PRESSURES OVER A FREELY AND CONGRUENTLY DISSOCIATING COMPOUND

A solid AB that loses A atoms and B2 molecules to vacuum has two vapour pressures but one equilibrium constant. The second equation comes from kinetics: a solid that keeps its composition must lose A and B atoms at equal rates. Together the two conditions fix both pressures:

p_A = 2^(1/3) K^(2/3) (M_A/M_B2)^(1/6)

p_B2 = (p_A/2) (M_B2/M_A)^(1/2)

This page derives both formulas, obtains the evaporation rate from them, compares them with the pressures in a sealed vessel, and applies them to a model of ZnS.

1. CONVENTIONS AND PREMISES

Symbols:

• T is the absolute temperature of the solid, and k is the Boltzmann constant.
• m_A and m_B2 are the masses of one A atom and one B2 molecule. M_A and M_B2 are the corresponding molar masses, so M_A/M_B2 = m_A/m_B2.
• J_A and J_B2 are the numbers of A atoms and B2 molecules that leave unit area of surface in unit time. J_B2 counts molecules, each of which carries two B atoms.
• p° is the standard pressure, and a superscript ° marks a quantity at that pressure.
• Chemical potentials μ and reaction energies are counted per particle or per formula unit, not per mole.

Premises:

(P1) The solid is AB with equal numbers of A and B atoms. Its range of composition is so narrow that the atom ratio may be set to 1 in the balance of atoms. Within this range the separate potentials μ_A and μ_B can vary, while the Gibbs energy per formula unit, μ_AB = μ_A + μ_B, is fixed at given T.

(P2) The vapour species are A and B2. Both are ideal gases.

(P3) Both evaporation coefficients and both condensation coefficients are one. Every molecule that strikes the surface is taken up, and the rate of emission depends on the state of the surface alone, not on the gas in front of it.

(P4) Evaporation is free: no emitted molecule returns to the surface.

(P5) Temperature is uniform and constant, and the composition of the solid is steady.

2. WHAT THE TWO PRESSURES MEAN

In free evaporation there is no equilibrium gas above the solid, so the word "pressure" needs a definition. The surface has definite potentials μ_A and μ_B. For each species, let p be the pressure of the gas that would be in equilibrium with these potentials. For ideal gases this means

μ_A = μ_A° + kT ln(p_A/p°)

2 μ_B = μ_B2° + kT ln(p_B2/p°)

The factor 2 in the second line stands there because one B2 molecule is made of two B atoms.

Thus p_A and p_B2 are labels for the state of the surface. Section 4 shows how they set the rates of emission, and Section 8 shows how they differ from the force per area that the escaping gas exerts.

3. THE EQUILIBRIUM CONDITION

Take the first equation of Section 2 and add half of the second:

μ_A + μ_B = μ_A° + (1/2) μ_B2° + kT ln[(p_A/p°)(p_B2/p°)^(1/2)]

By P1 the left side equals μ_AB. Define the standard Gibbs energy of the reaction AB(s) = A(g) + (1/2) B2(g) per formula unit as

ΔG° = μ_A° + (1/2) μ_B2° − μ_AB

Here μ_AB is the potential of the solid as it stands; its dependence on the outside pressure is left out of the model. Rearranging gives

(p_A/p°)(p_B2/p°)^(1/2) = exp(−ΔG°/kT) = K°

K° is a pure number. Multiplying by p°^(3/2) gives the form used below:

p_A p_B2^(1/2) = K, with K = K° p°^(3/2)     (1)

K has the dimension of pressure to the power 3/2, so K^(2/3) is a pressure. In terms of K° it is

K^(2/3) = K°^(2/3) p°

Equation (1) leaves one degree of freedom. If the surface becomes richer in A such that p_A doubles, p_B2 must fall to one quarter. Equilibrium thermodynamics does not choose a point on this curve. The balance of atoms will.

4. THE RATE OF EMISSION

First find how many molecules of an equilibrium gas strike a wall. Let the gas have number density n, molecular mass m and pressure p = nkT. Let v be the velocity component towards the wall. The Maxwell distribution of this component is

f(v) = [m/(2πkT)]^(1/2) exp[−mv²/(2kT)]

During a short time dt, molecules with component v > 0 reach unit area if they start within a distance v dt. Their number is n v f(v) dv dt. The total rate of impact per unit area is therefore

J = n ∫ from 0 to ∞ of v f(v) dv

The exponential integrates directly, because

∫ from 0 to ∞ of v exp[−mv²/(2kT)] dv = kT/m

Hence

J = n [m/(2πkT)]^(1/2) (kT/m) = n [kT/(2πm)]^(1/2)

Inserting n = p/(kT) gives

J = p/(2πmkT)^(1/2)     (2)

Now place the solid in the gas with which its surface is in equilibrium. For each species, as many molecules leave the surface as arrive. By P3 all arriving molecules are taken up, so none of the departing ones are reflected: they are all emitted. The rate of emission is thus equal to the rate of impact in equation (2).

Next remove the gas while the state of the surface is held. By P3 the emission stays the same. By P4 nothing returns, so the emission is also the net loss:

J_A = p_A/(2πm_A kT)^(1/2)

J_B2 = p_B2/(2πm_B2 kT)^(1/2)     (3)

At equal pressure the lighter species leaves at the higher rate, since J varies as m^(−1/2).

5. THE CONDITION OF CONGRUENT LOSS

Let the solid contain N_A atoms of A and N_B atoms of B, and let S be its surface area. Each B2 molecule removes two B atoms, so

dN_A/dt = −S J_A

dN_B/dt = −2 S J_B2

The atom ratio r = N_A/N_B changes at the rate

dr/dt = (1/N_B)(dN_A/dt − r dN_B/dt) = −(S/N_B)(J_A − 2 r J_B2)     (4)

By P5 the ratio is steady, so the bracket vanishes. By P1 the ratio is 1. The result is

J_A = 2 J_B2     (5)

In words: two A atoms leave for each B2 molecule. This is a statement about rates and not about pressures. Inserting equation (3) and cancelling the common factor (2πkT)^(1/2) turns it into one about pressures:

p_A/m_A^(1/2) = 2 p_B2/m_B2^(1/2)

Solving for p_B2 and writing the mass ratio with molar masses gives the second of the two formulas:

p_B2 = (p_A/2)(M_B2/M_A)^(1/2)     (6)

6. SOLVING FOR THE PRESSURES

Take the square root of equation (6):

p_B2^(1/2) = 2^(−1/2) p_A^(1/2) (M_B2/M_A)^(1/4)

Insert this in equation (1):

2^(−1/2) p_A^(3/2) (M_B2/M_A)^(1/4) = K

Isolate the power of p_A:

p_A^(3/2) = 2^(1/2) K (M_A/M_B2)^(1/4)

Raise both sides to the power 2/3. The exponents become (1/2)(2/3) = 1/3 for the factor 2, and (1/4)(2/3) = 1/6 for the mass ratio:

p_A = 2^(1/3) K^(2/3) (M_A/M_B2)^(1/6)     (7)

The left side of the equation for p_A^(3/2) increases steadily with positive p_A, so this positive solution is unique.

Equation (6) now gives p_B2 in terms of K. The factor 2 has the exponent 1/3 − 1 = −2/3, and the ratio M_B2/M_A has the exponent 1/2 − 1/6 = 1/3:

p_B2 = 2^(−2/3) K^(2/3) (M_B2/M_A)^(1/3)     (8)

A direct check confirms the pair. In the product p_A p_B2^(1/2), the powers of 2 combine to 1/3 − 1/3 = 0, the powers of K to 2/3 + 1/3 = 1, and the powers of M_A/M_B2 to 1/6 − 1/6 = 0. The product is K, as equation (1) demands.

7. RATE OF EVAPORATION AND ITS TEMPERATURE DEPENDENCE

Each A atom that leaves corresponds to one formula unit of AB lost. The loss of formula units per area and time is thus J_A. Equations (3) and (7) give

J_A = 2^(1/3) K^(2/3) / [(2πkT)^(1/2) m_A^(1/3) m_B2^(1/6)]     (9)

The exponent of m_A is 1/6 − 1/2 = −1/3.

The mass lost per area and time is the sum over both species:

Γ = m_A J_A + m_B2 J_B2 = J_A (m_A + m_B2/2)     (10)

The last step uses equation (5). The bracket is the mass of one formula unit. If the solid has mass density ρ, a flat surface recedes at the speed

u = Γ/ρ     (11)

because a layer of thickness u dt contains the mass ρ u dt per unit area.

For the temperature dependence, let ΔH° be the standard enthalpy of the reaction per formula unit. The van 't Hoff equation at fixed standard pressure reads

d ln K/d(1/T) = −ΔH°/k

In equations (7) and (8) the remaining factors do not depend on T. Therefore

d ln p_A/d(1/T) = d ln p_B2/d(1/T) = −(2/3) ΔH°/k     (12)

A plot of ln p against 1/T has two thirds of the slope of a plot of ln K. The factor has a simple count behind it: one formula unit yields one A atom and half a B2 molecule, which makes 3/2 gas particles. The enthalpy per gas particle is thus (2/3) ΔH°.

The rate J_A carries an additional factor T^(−1/2). The slope in equation (12) therefore belongs to ln(J_A T^(1/2)), not to ln J_A.

8. THE ESCAPING GAS AND THE EFFUSION CELL

The stream at a freely evaporating surface consists of outgoing molecules. By the argument of Section 4 it has the same velocity distribution as the outgoing half of an equilibrium gas. Two integrals over this half give its properties next to the surface:

∫ from 0 to ∞ of f(v) dv = 1/2

∫ from 0 to ∞ of m v² f(v) dv = kT/2

The first shows that the number density of each species is n/2, where n = p/(kT). The second, multiplied by n, shows that the stream carries normal momentum away at the rate p/2 per unit area. The recoil on the solid is thus half the pressure p that labels its surface. In equilibrium the arriving molecules would supply the other half.

An effusion cell realises the same pair of equations in another way. Let a closed cell at uniform temperature contain AB and its vapour, and let the vapour escape into vacuum through a thin orifice. Assume that the orifice is small enough to leave the vapour inside in equilibrium with the solid, and that molecules pass it without collisions. Equation (1) then holds for the gas in the cell, and equation (2) gives the escape of each species per area of the orifice. If the solid and the stored vapour keep steady compositions, the escaping stream must again contain equal numbers of A and B atoms. Equations (5) to (8) follow unchanged. In this case p_A and p_B2 are the partial pressures of a real gas inside the cell.

9. COMPARISON WITH A SEALED VESSEL

Now let AB evaporate into a sealed, initially empty vessel at uniform temperature, and let the solid keep the atom ratio 1. All vapour comes from the solid, so the gas contains equal numbers of A and B atoms. The number densities satisfy n_A = 2 n_B2, and since both gases have the same temperature,

p_A = 2 p_B2 (sealed)

Inserting this in equation (1) gives p_A^(3/2) = 2^(1/2) K, hence

p_A(sealed) = 2^(1/3) K^(2/3)

p_B2(sealed) = 2^(−2/3) K^(2/3)     (13)

Dividing equations (7) and (8) by these values leaves the mass factors:

p_A/p_A(sealed) = (M_A/M_B2)^(1/6)

p_B2/p_B2(sealed) = (M_B2/M_A)^(1/3)     (14)

The sealed vessel equalises the atoms held in the gas. Free evaporation equalises the atoms that leave. The two conditions agree if M_A = M_B2. Otherwise the heavier species has the higher pressure in free evaporation than in the sealed vessel, which makes up for its lower speed.

Both states are minima on the curve p_A p_B2^(1/2) = K. Along this curve a small change obeys

d ln p_B2 = −2 d ln p_A

The total pressure P = p_A + p_B2 then changes by

dP = (p_A − 2 p_B2) d ln p_A

The total rate of molecules leaving a free surface changes by

d(J_A + J_B2) = (J_A − 2 J_B2) d ln p_A

Each bracket increases with p_A along the curve, so it passes from negative to positive values, and its zero marks a minimum. The sealed vessel thus has the least total pressure, and congruent free evaporation has the least total rate of molecules, among all states with the same K.

10. WHY THE SOLID SETTLES INTO CONGRUENT LOSS

Premise P5 demands a steady composition. A small extension of the model shows when the solid reaches it by itself. Suppose that diffusion keeps the solid uniform, that r = 1 is the steady composition, and that the ratio deviates from it by a small amount δ = r − 1. Let

s = d ln p_A/dr, taken at r = 1

measure how strongly the pressure of A responds to the composition. K stays fixed by P1, so p_B2 varies as p_A^(−2). With J as the common value of J_A and 2 J_B2 at r = 1, the rates near this point are

J_A = J exp(sδ)

2 J_B2 = J exp(−2sδ)

The bracket in equation (4) becomes

J_A − 2 r J_B2 = J [exp(sδ) − (1 + δ) exp(−2sδ)]

To first order in δ the square bracket is sδ − δ + 2sδ = (3s − 1)δ. Hence

dδ/dt = −(S J/N_B)(3s − 1) δ

To the same order dN_B/dt = −S J. Dividing one rate by the other removes the time and the area:

d ln|δ|/d ln N_B = 3s − 1

With δ₀ and N_B0 as starting values, the solution is

δ = δ₀ (N_B/N_B0)^(3s − 1)     (15)

If s > 1/3, the deviation dies away as the solid is consumed. An excess of A raises p_A and lowers p_B2, so A leaves faster than B until the excess is gone. If s < 1/3, the deviation grows.

11. NUMERICAL ILLUSTRATION: A MODEL OF ZnS AT 1100 K

Take A = Zn and B2 = S2. The model assumes that ZnS(s) = Zn(g) + (1/2) S2(g) is the sole route of evaporation and that premises P1 to P5 hold.

Given data:

• T = 1100 K
• m_Zn = 65.38 amu
• m_S2 = 64.12 amu
• p° = 10⁵ Pa

Assumed parameters of the model:

• K° = 2 × 10⁻⁸
• ρ = 4 g/cm³

The assumed K° corresponds to ΔG° = −kT ln K° = 1.68 eV per formula unit. All results below belong to this model and are not measured properties of ZnS.

Step 1. The pressure scale is

K^(2/3) = K°^(2/3) p° = 0.737 Pa

Step 2. The mass factor in equation (7) is

(m_Zn/m_S2)^(1/6) = 1.0032

Step 3. Equations (7) and (6) give the two pressures:

p_Zn = 0.9313 Pa

p_S2 = 0.4612 Pa

Inserting them in (p_Zn/p°)(p_S2/p°)^(1/2) returns 2.00 × 10⁻⁸, the assumed K°.

Step 4. Equation (3) gives the rates of loss:

J_Zn = 9.150 × 10¹⁷ per cm² and second

J_S2 = 4.575 × 10¹⁷ per cm² and second

The first is twice the second, so Zn and S atoms leave in equal numbers.

Step 4 is illustrated by the rates at which Zn and S atoms leave, J_Zn and 2 J_S2, plotted against p_Zn along the equilibrium curve of equation (1), with T = 1100 K and K° = 2 × 10⁻⁸ held fixed. The loss of Zn rises with p_Zn while the loss of S falls, and the two curves cross at p_Zn = 0.9313 Pa, the state of congruent loss. To the left of the crossing the solid loses more S than Zn, and to the right more Zn than S.

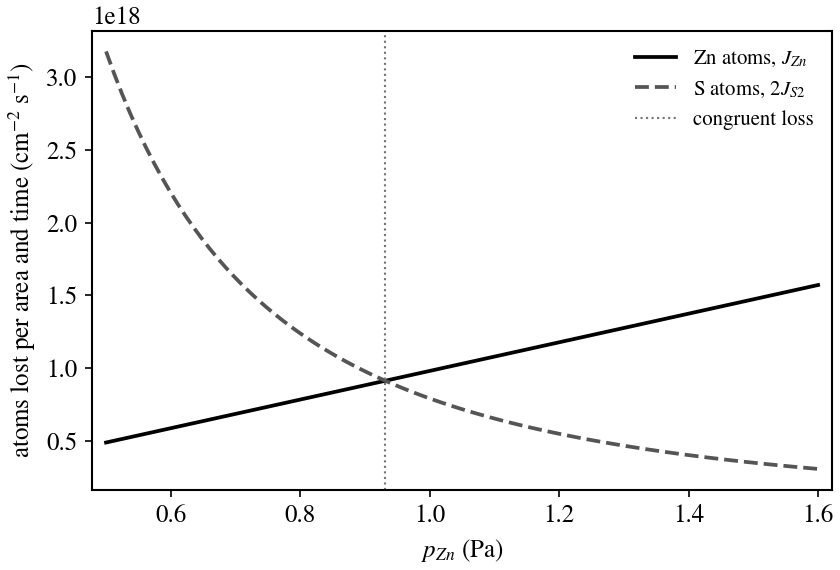

Step 5. Equations (10) and (11) give the mass loss and the speed of recession:

Γ = 0.148 mg/(cm² s)

u = 370 nm/s

Step 6. By equation (14), p_Zn lies 0.32 % above its value in a sealed vessel, and p_S2 lies 0.65 % below. Both shifts are smaller than one percent because the masses of Zn and S2 are nearly equal.